# Second-neighbour coupling and the nullity of alternant graphs

## 1. Model and result

- One π orbital per carbon atom, orthonormal basis, $n$ atoms, independent electrons. Atoms are vertices, bonds are edges.
- Common Coulomb integral $\alpha$, common resonance integral $\beta<0$ between bonded atoms:

$$H=\alpha\,\mathbf 1+\beta A,\qquad E=\alpha+\beta x .$$

- $A$ is the adjacency matrix, $x$ its eigenvalue. Positive $x$ means an energy below $\alpha$.
- The nullity $\eta$ is the number of eigenvalues $x=0$, counted with multiplicity.
- The graph is alternant (bipartite): $n_*$ starred and $n_0$ unstarred atoms, each bond joining one of each kind.
- $\nu$ is the largest number of bonds that share no atom.

**Result.**

$$\eta\;\ge\;n-2\nu\;\ge\;|n_*-n_0| .$$

The first relation is an equality for trees and for benzenoids. Deleting a pendant vertex together with its neighbour leaves $\eta$ unchanged.

**Assumption under study.** Resonance integrals between second neighbours are zero.

## 2. Where the assumption enters

**The bounds.** List starred atoms first. With no coupling inside either set,

$$A=\begin{pmatrix}0&B\\B^{T}&0\end{pmatrix},\qquad \operatorname{rank}A=2\operatorname{rank}B .$$

- If $\operatorname{rank}B=r$, some $r\times r$ minor of $B$ is nonzero. Its expansion then has a nonzero product, which names $r$ bonds without a shared atom. Hence $r\le\nu$.
- So $\eta=n-2r\ge n-2\nu$.
- Each bond of a matching uses one atom of each kind, so $\nu\le\min(n_*,n_0)$. This gives the second bound.

The assumption supplies the two zero blocks.

**Pendant deletion.** Let $v$ be pendant with neighbour $w$, and let $A'$ belong to the graph without both. In the order $v,w,$ rest,

$$A=\begin{pmatrix}0&1&0\\1&0&b^{T}\\0&b&A'\end{pmatrix}.$$

- Subtracting multiples of the row and column of $v$ removes $b$ and $b^T$. Hence $\operatorname{rank}A=2+\operatorname{rank}A'$.
- Two atoms are gone as well, so $\eta$ is unchanged.

Here the assumption supplies the single nonzero entry in the row of $v$.

**Equality.**

- A maximum matching covers $w$, since otherwise the bond $vw$ could be added. Its bond at $w$ can be exchanged for $vw$. Deletion therefore lowers $\nu$ by 1 and keeps $n-2\nu$.
- Repeated deletion reduces a tree to isolated vertices, where $\eta=n=n-2\nu$. This proves equality for trees.
- For benzenoids (connected pieces of the honeycomb lattice in which each edge lies on a hexagon and each interior face is a hexagon), equality is the theorem of Fajtlowicz, John and Sachs.

**m-Xylylene.** Ring atoms 1 to 6; exocyclic atom 7 on atom 1, exocyclic atom 8 on atom 3.

- Starred: 2, 4, 6, 7, 8. Unstarred: 1, 3, 5. So $|n_*-n_0|=2$.
- The bonds 7–1, 8–3 and 4–5 share no atom, so $\nu=3$ and $n-2\nu=2$.
- Delete 7 with 1, then 8 with 3. Atom 2 and the chain 4–5–6 remain, each with nullity 1. Hence $\eta=2$.

## 3. Dropping the assumption

Give every pair of second neighbours (distinct atoms with a common neighbour) the same resonance integral $\beta'=\tau\beta$:

$$H=\alpha\,\mathbf 1+\beta M,\qquad M=A+\tau N .$$

$N_{ij}=1$ for second neighbours and 0 otherwise. Second neighbours belong to the same set, so $N$ fills the blocks that were zero.

**Step 1: express $N$ through $A$.** $(A^2)_{ij}$ counts walks of two steps.

- On the diagonal it equals the degree $d_i$, the number of bonds at atom $i$.
- Off the diagonal it counts common neighbours. Without four-membered rings this count is 0 or 1.

With $D=\operatorname{diag}(d_i)$,

$$N=A^2-D .$$

**Step 2: project on the zero modes.** Let the columns of $V$ be an orthonormal basis of the null space of $A$. Degenerate first-order perturbation theory requires the eigenvalues of $\tau V^TNV$. Since $AV=0$,

$$\boxed{\,V^TNV=-V^TDV\,}$$

The first correction is therefore

$$x_k=-\tau\,\bar d_k+\dots,\qquad E_k=\alpha-\beta'\,\bar d_k+\dots,$$

where $\bar d_k$ are the eigenvalues of $V^TDV$. For the corresponding normalised mode $c$,

$$\bar d_k=\sum_i d_i c_i^2 ,$$

the mean degree weighted by the orbital density.

**Consequences** for an alternant graph without four-membered rings and without isolated atoms:

- $\bar d_k$ lies between the smallest and the largest degree, hence $\bar d_k\ge1$.
- All $\eta$ levels leave $\alpha$ in the same direction.
- For sufficiently small nonzero $|\tau|$ no eigenvalue of $M$ is zero: the former zeros have moved, and the other eigenvalues stay away from zero by continuity.
- The matching number has not changed. The bound fails because the zero blocks are gone.

## 4. The two modes of m-xylylene

At each unstarred atom the coefficients of the neighbours must sum to zero:

$$c_2+c_6+c_7=0,\quad c_2+c_4+c_8=0,\quad c_4+c_6=0 .$$

The mirror through atoms 2 and 5 separates the solutions. Coefficients not listed are zero.

- Antisymmetric mode $a$: $(c_4,c_6,c_7,c_8)=\tfrac12(-1,1,-1,1)$.
- Symmetric mode $s$: $(c_2,c_7,c_8)=\tfrac1{\sqrt3}(1,-1,-1)$.

Atoms 2, 4 and 6 have degree 2; atoms 7 and 8 have degree 1. Thus

$$\bar d_a=\frac{2+2+1+1}{4}=\frac32,\qquad \bar d_s=\frac{2+1+1}{3}=\frac43 .$$

The mirror forbids mixing, so these are the eigenvalues of $V^TDV$.

$$E_a=\alpha-\tfrac32\beta',\qquad E_s=\alpha-\tfrac43\beta',\qquad E_a-E_s=-\tfrac16\beta' .$$

**Direct check for mode $s$.** The second-neighbour pairs with both coefficients nonzero are 2–7 and 2–8. Each contributes $2\cdot(-\tfrac13)$ to $c^TNc$. The sum is $-\tfrac43$, as required.

A new choice of energy zero removes a common shift. It cannot remove the splitting, so no reference energy restores a twofold level at this order.

## 5. The next term

**No quadratic term.** Let $S$ be diagonal, $+1$ on starred and $-1$ on unstarred atoms. Then $SAS=-A$ and $SNS=N$, so

$$S\,M(\tau)\,S=-M(-\tau).$$

Each mirror class of m-xylylene contains one zero mode at $\tau=0$. Its level is therefore an odd function of $\tau$. In its eigenvector the starred part is even in $\tau$ and the unstarred part is odd.

**Cubic term.** Let $v$ be the normalised zero mode, with mean degree $\bar d$. Write

$$\psi=v+\tau u+\tau^2 s+\dots,\qquad x=-\bar d\,\tau+\kappa\tau^3+\dots,\qquad v^Ts=0 .$$

The first two orders of $M\psi=x\psi$ give

$$Au=(D-\bar d)v,\qquad As=-(N+\bar d)u .$$

Multiplying $M\psi=x\psi$ by $v^T$ and using $v^TA=0$ gives $\kappa=v^TNs$. With $Nv=-Dv=-Au-\bar d v$,

$$\kappa=-u^TAs=u^TNu+\bar d\,u^Tu .$$

Solving $Au=(D-\bar d)v$ on atoms 1, 3, 5:

- Mode $a$: $(u_1,u_3,u_5)=\tfrac14(1,-1,0)$, so $\kappa_a=-\tfrac18+\tfrac32\cdot\tfrac18=\tfrac1{16}$.
- Mode $s$: $(u_1,u_3,u_5)=\tfrac1{3\sqrt3}(1,1,-1)$, so $\kappa_s=-\tfrac2{27}+\tfrac43\cdot\tfrac19=\tfrac2{27}$.

$$x_a=-\tfrac32\tau+\tfrac1{16}\tau^3+\dots,\qquad x_s=-\tfrac43\tau+\tfrac2{27}\tau^3+\dots$$

## 6. Size of the correction

Assumed model parameters: $\beta=$ −2.5 eV and $\tau=$ 0.1. Then $\beta'=$ −0.250 eV. The energies below belong to this model.

| Eigenvalue | First order | Through $\tau^3$ | Full diagonalisation of $M$ |
|---|---|---|---|
| $x_a$ | -0.150000 | -0.149938 | -0.149937 |
| $x_s$ | -0.133333 | -0.133259 | -0.133258 |

In energy, at first order:

- $E_a-\alpha=$ 0.375 eV.
- $E_s-\alpha=$ 0.333 eV.
- Splitting: 41.67 meV; full diagonalisation gives 41.70 meV.

**Comparison with the unperturbed gap.** The characteristic polynomial of $A$ is

$$x^2\,(x^2-2)\,(x^4-6x^2+6).$$

The nonzero levels closest to $\alpha$ are at $x=\pm\sqrt{3-\sqrt3}$, a distance of 2.82 eV. Relative to this distance:

- the larger shift is 13.3 %;
- the splitting is 1.48 %.

**Meaning for the electrons.** The neutral molecule has eight π electrons. Six fill the three levels with positive $x$, and two remain for modes $a$ and $s$. Placing one electron in each mode, instead of both in the lower mode $s$, costs $E_a-E_s$. This cost is zero for $\tau=0$ and $|\beta'|/6$ at first order for $\tau>0$.

$\tau$ is varied at fixed $\beta=$ −2.5 eV, and the curves show $E_a-\alpha$ and $E_s-\alpha$ of m-xylylene from full diagonalisation of $M$. Both levels start at $\alpha$ and rise together, while the splitting between them grows with $\tau$.

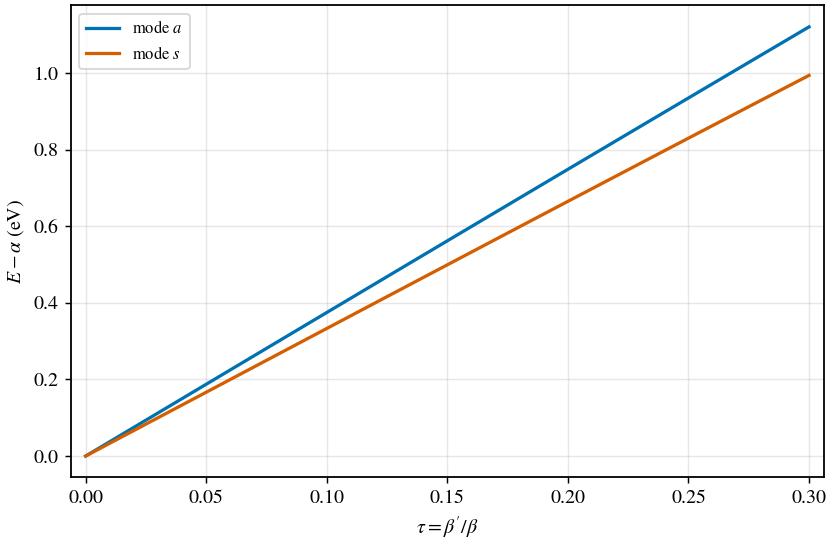

## 7. Shift without splitting

The splitting measures unequal mean degrees. Suppose every zero mode satisfies $Dv=dv$ with the same $d$. Then

$$Mv=\tau(A^2-D)v=-\tau d\,v ,$$

without any expansion in $\tau$. The $\eta$ modes move together.

**Trimethylenemethane.** One central atom is bonded to three terminal atoms, and $\eta=2$. Both zero modes live on the terminal atoms, where $d=1$. Both levels lie at $E=\alpha-\beta'$ and stay degenerate.

In m-xylylene the modes share atoms 7 and 8 of degree 1 but place different weights on them: $\tfrac12$ in mode $a$ and $\tfrac23$ in mode $s$. All remaining weight sits on atoms of degree 2. Hence

$$\bar d_a-\bar d_s=\tfrac23-\tfrac12=\tfrac16 ,$$

which is the coefficient of the splitting.